\paragraph{The question.}
A shear wave rotates each small region of a crystal by an angle that varies along the wave. In a diamagnetic semiconductor this rotation gradient drives a current. How does the resulting polarization respond to a change of wavelength, displacement direction, binding strength, orbital shape or frequency?

\paragraph{On the premises.}
Units are SI, and the electron has mass $m$ and charge $-e$. The electrons are spinless and independent, with $H_0=p^2/2m+V_0$ and a local potential $V_0$. The crystal is neutral and unbounded, with a gapped, time-reversal-symmetric ground state. The nuclei follow a displacement field $\mathbf u$ of wave vector $\mathbf q$ and angular frequency $\nu$. We work to first order in $\mathbf u$, second order in $q$ and, until Change 5, lowest order in $\nu$. Fields generated by the induced charges and currents are left out.

\paragraph{On ``the co-moving frame''.}
Put $\mathbf r=\boldsymbol\xi+\mathbf u(\boldsymbol\xi,t)$. The metric is $\delta_{\alpha\beta}+2\varepsilon_{\alpha\beta}$, where $\varepsilon$ is the symmetric strain. The wave function that keeps its norm in $\boldsymbol\xi$ is
\begin{equation}
\tilde\psi=\left(1+\tfrac12\nabla\cdot\mathbf u\right)\psi(\boldsymbol\xi+\mathbf u)=\left(1+\frac{i}{\hbar}G\right)\psi,\qquad
G=\tfrac12(\mathbf u\cdot\mathbf p+\mathbf p\cdot\mathbf u).
\end{equation}
If $\delta V$ is the change of potential in the laboratory, $\tilde\psi$ evolves with $H_0+\delta V+(i/\hbar)[G,H_0]-\dot G$. Evaluating the commutator, with repeated indexes summed, splits the perturbation into
\begin{equation}
H_{\rm met}=-\frac1m\,p_\alpha\varepsilon_{\alpha\beta}p_\beta+\frac{\hbar^2}{4m}\nabla^2(\nabla\cdot\mathbf u)+\delta V+\mathbf u\cdot\nabla V_0
\end{equation}
and
\begin{equation}
H_{\rm gauge}=-\tfrac12(\dot{\mathbf u}\cdot\mathbf p+\mathbf p\cdot\dot{\mathbf u}).
\end{equation}
The metric part is static in the sense that it contains no time derivative of $\mathbf u$.

\paragraph{On ``vanishes at $q=0$''.}
A uniform displacement has $\varepsilon=0$ and $\delta V=-\mathbf u\cdot\nabla V_0$, so $H_{\rm met}=0$. Extracting the phase $\exp(im\dot{\mathbf u}\cdot\boldsymbol\xi/\hbar)$ from $\tilde\psi$ replaces $H_{\rm gauge}$ by $m\ddot{\mathbf u}\cdot\boldsymbol\xi$. The perturbation therefore vanishes through first order in $\nu$, and an inertial force $-m\ddot{\mathbf u}$ remains at second order.

\paragraph{On ``rotation acts as a magnetic field''.}
$H_{\rm gauge}$ is the linear term of $(\mathbf p+e\mathbf A)^2/2m$ with
\begin{equation}
\mathbf A=-\frac me\,\dot{\mathbf u},\qquad
\mathbf B=-\frac me\,\nabla\times\dot{\mathbf u}=-\frac{2m}{e}\,\boldsymbol\omega ,
\end{equation}
where $\boldsymbol\omega=\tfrac12\nabla\times\dot{\mathbf u}$ is the local angular velocity. The currents correspond too, because the velocity relative to the lattice is $\mathbf p/m-\dot{\mathbf u}=(\mathbf p+e\mathbf A)/m$. The laboratory current contains in addition $\rho_0\dot{\mathbf u}$, with $\rho_0$ the periodic charge density of electrons and nuclei. Its Fourier component at $\mathbf q$ is proportional to the mean of $\rho_0$, which is zero.

\paragraph{On the step from field to polarization.}
With the orbital susceptibility $\chi$, the field induces $\mathbf M=\chi\mathbf B/\mu_0$ and the current $\nabla\times\mathbf M=\dot{\mathbf P}_{\rm rg}$. Integration over time gives the rotation-gradient polarization
\begin{equation}
\mathbf P_{\rm rg}=-\frac{m}{e\mu_0}\,\nabla\times(\chi\,\nabla\times\mathbf u),
\label{eq:prg}
\end{equation}
which adds to the response to $H_{\rm met}$. In Gaussian atomic units, with $\chi_{\rm mag}=\chi/4\pi$, these results read $\mathbf B=-2c\boldsymbol\omega$ and $\mathbf P_{\rm rg}=-c^2\nabla\times(\chi_{\rm mag}\nabla\times\mathbf u)$.

For $\mathbf u=u_0\hat{\mathbf y}\cos(qx-\nu t)$ and $\chi$ diagonal in these axes,
\begin{equation}
\mathbf P_{\rm rg}=fq^2\mathbf u,\qquad f=-\frac{m\chi_{zz}}{e\mu_0}.
\label{eq:f}
\end{equation}
A diamagnet has $f>0$, so $\mathbf P_{\rm rg}$ is parallel to $\mathbf u$. The transverse flexoelectric coefficient, defined as the factor of $\partial_x^2u_y$ in $P_y$, receives the contribution $-f$.

\paragraph{On the susceptibility to insert.}
Take a model semiconductor: a cubic lattice of harmonic wells of number density $n$, each with one electron and a point charge $+e$ at its centre, without tunnelling. A well has frequencies $\Omega_x,\Omega_y,\Omega_z$ and ground-state variances $\sigma_i^2=\hbar/2m\Omega_i$. In a field along $z$, with $\omega_c=eB/m$, the in-plane mode frequencies $w_\pm$ solve
\begin{equation}
w^4-(\Omega_x^2+\Omega_y^2+\omega_c^2)\,w^2+\Omega_x^2\Omega_y^2=0 .
\end{equation}
Their zero-point energy is $E=\tfrac12\hbar(w_++w_-)=\tfrac12\hbar\sqrt{(\Omega_x+\Omega_y)^2+\omega_c^2}$. Then $\chi_{zz}=-\mu_0n\,\partial^2E/\partial B^2$ at $B=0$ gives
\begin{equation}
\chi_{zz}=-\frac{\mu_0ne^2\hbar}{2m^2(\Omega_x+\Omega_y)},\qquad
f=ne\,\frac{\sigma_x^2\sigma_y^2}{\sigma_x^2+\sigma_y^2}.
\label{eq:model}
\end{equation}

The reference state has isotropic wells, so $f=ne\sigma^2/2$. We assume $n=200$~nm$^{-3}$ and assume that $\hbar\Omega$ equals the compiled direct gap of Si, 3.35~eV (Tiago 2004). All results below are the model's and not silicon's. They start from $\sigma=0.107$~nm, $\chi=-40.3$~ppm and $f=182$~pC/m. A wave of wavelength 100~nm and amplitude $u_0=0.01$~nm has the polarization amplitude $P_0=0.719$~nC/cm$^2$.

\paragraph{On checking the sign in the laboratory.}
Let each isotropic well move rigidly with the displacement at its centre. In slow motion it carries its Gaussian cloud along. The point charge has form factor $1$ and the cloud $\exp(-q^2\sigma^2/2)$, so the total polarization is
\begin{equation}
\mathbf P=ne\left[1-\exp(-q^2\sigma^2/2)\right]\mathbf u=\tfrac12ne\sigma^2q^2\,\mathbf u+O(q^4).
\label{eq:lab}
\end{equation}
This agrees with Eq.~\eqref{eq:f} in sign and size. For these wells the metric part thus adds nothing to the transverse response at order $q^2$.

\paragraph{Change 1: halve the wavelength at fixed amplitude.}
\emph{Reasoning.} The rotation angle doubles and varies over half the distance, so the polarization should keep its sign and grow fourfold.

\emph{Calculation.} Equation~\eqref{eq:f} gives 2.88~nC/cm$^2$, which is $4P_0$.

\paragraph{Change 2: tilt the displacement towards $\mathbf q$.}
\emph{Reasoning.} The longitudinal component rotates nothing, so $\mathbf P_{\rm rg}$ should shrink and stay transverse.

\emph{Calculation.} With an angle $\theta$ between $\mathbf u$ and $\mathbf q$, Eq.~\eqref{eq:prg} gives $\mathbf P_{\rm rg}=-f\,\mathbf q\times(\mathbf q\times\mathbf u)$, of amplitude $P_0\sin\theta$. This is 0.360~nC/cm$^2$ at $\theta=\pi/6$ and zero at $\theta=0$. Equation~\eqref{eq:lab} holds for any direction of $\mathbf u$, so its longitudinal part is metric in origin. That part carries all the bound charge, since $\mathbf P_{\rm rg}$ is a curl and has no divergence.

\paragraph{Change 3: raise $\Omega$ by a factor $5/4$.}
\emph{Reasoning.} An isotropic cloud does not turn with the lattice, so in the co-moving frame it circulates backwards. Tighter binding makes the cloud smaller and reduces the moment of this circulation. The polarization should fall in proportion to $\sigma^2$.

\emph{Calculation.} Equation~\eqref{eq:model} gives $f=146$~pC/m and an amplitude of 0.575~nC/cm$^2$, a change of $-20$\%.

\paragraph{Change 4: elongate the cloud at fixed $\sigma_x^2+\sigma_y^2$.}
\emph{Reasoning.} The Langevin energy $e^2B^2(\sigma_x^2+\sigma_y^2)/8m$ is unchanged. The ground state, however, is no longer an eigenstate of $L_z$, so the coupling $eBL_z/2m$ lowers the energy in second order. This Van Vleck term opposes diamagnetism, and $f$ should fall. Exchanging $x$ and $y$ leaves $\chi_{zz}$ unchanged, so the effect should be even in the elongation.

\emph{Calculation.} With $\sigma_{x,y}^2=\sigma^2(1\pm\delta)$ and $|\delta|<1$, Eq.~\eqref{eq:model} becomes
\begin{equation}
f=\tfrac12ne\sigma^2(1-\delta^2).
\end{equation}
For $\delta=0.5$, $f=137$~pC/m and the amplitude is 0.540~nC/cm$^2$, a change of $-25$\%. No elongation reverses the sign in this model.

\paragraph{Change 5: raise the frequency to that of a sound wave, $\nu=vq$.}
\emph{Reasoning.} The field $\mathbf B$ grows as $\nu$, while the time for which the current flows falls as $1/\nu$, so $\mathbf P_{\rm rg}$ is unchanged. The inertial force $m\nu^2\mathbf u$ now pushes the negative electrons along $\mathbf u$. It should add a polarization opposite to $\mathbf P_{\rm rg}$, also of order $q^2$.

\emph{Calculation.} The shift $\mathbf s$ of an electron from the centre of its isotropic well obeys $\ddot{\mathbf s}+\Omega^2\mathbf s=-\ddot{\mathbf u}$, so $\mathbf s=\nu^2\mathbf u/(\Omega^2-\nu^2)$. To second order in $\nu/\Omega$, the inertial polarization $\mathbf P_{\rm in}=-ne\,\mathbf s$ satisfies
\begin{equation}
\frac{P_{\rm in}}{P_{\rm rg}}=-\frac{2v^2}{\Omega^2\sigma^2}=-\frac{4mv^2}{\hbar\Omega},
\end{equation}
independently of the wavelength. For an assumed sound speed of 5000~m/s the ratio is $-170$~ppm. The two terms cancel for a wave driven at the phase velocity $\sqrt{\hbar\Omega/4m}=384$~km/s, and above it their sum is antiparallel to $\mathbf u$.

How fast must the wave travel before inertia matters? The plot shows $P_{\rm rg}$, $P_{\rm in}$ and their sum against the phase velocity $v$, for the reference wells at a fixed wavelength of 100 nm and amplitude $u_0=0.01$ nm. At the sound speed the sum is indistinguishable from $P_0$, and the inertial term, growing as $v^2$, reverses its sign only at 384 km/s, about 77 times that speed.

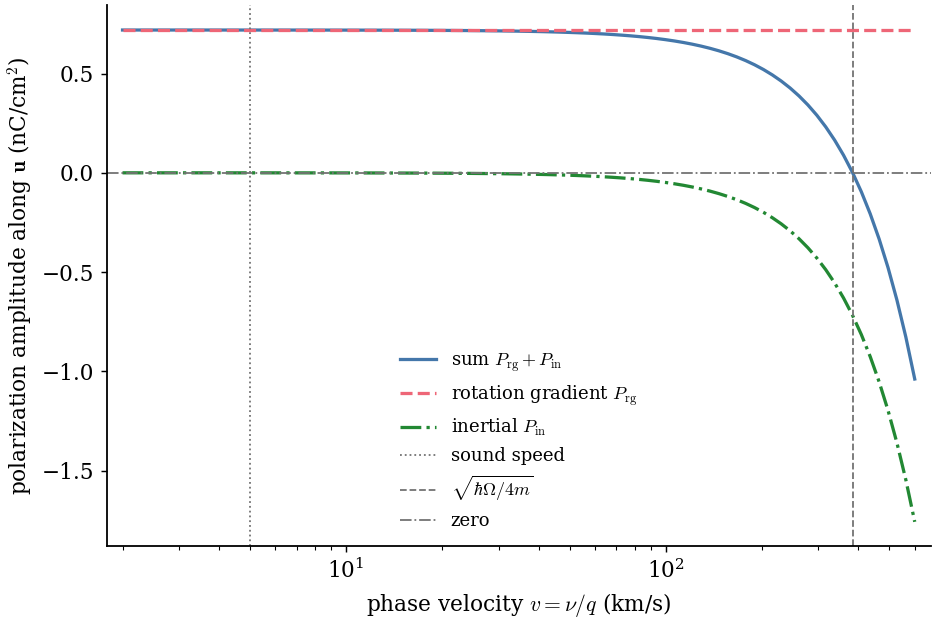

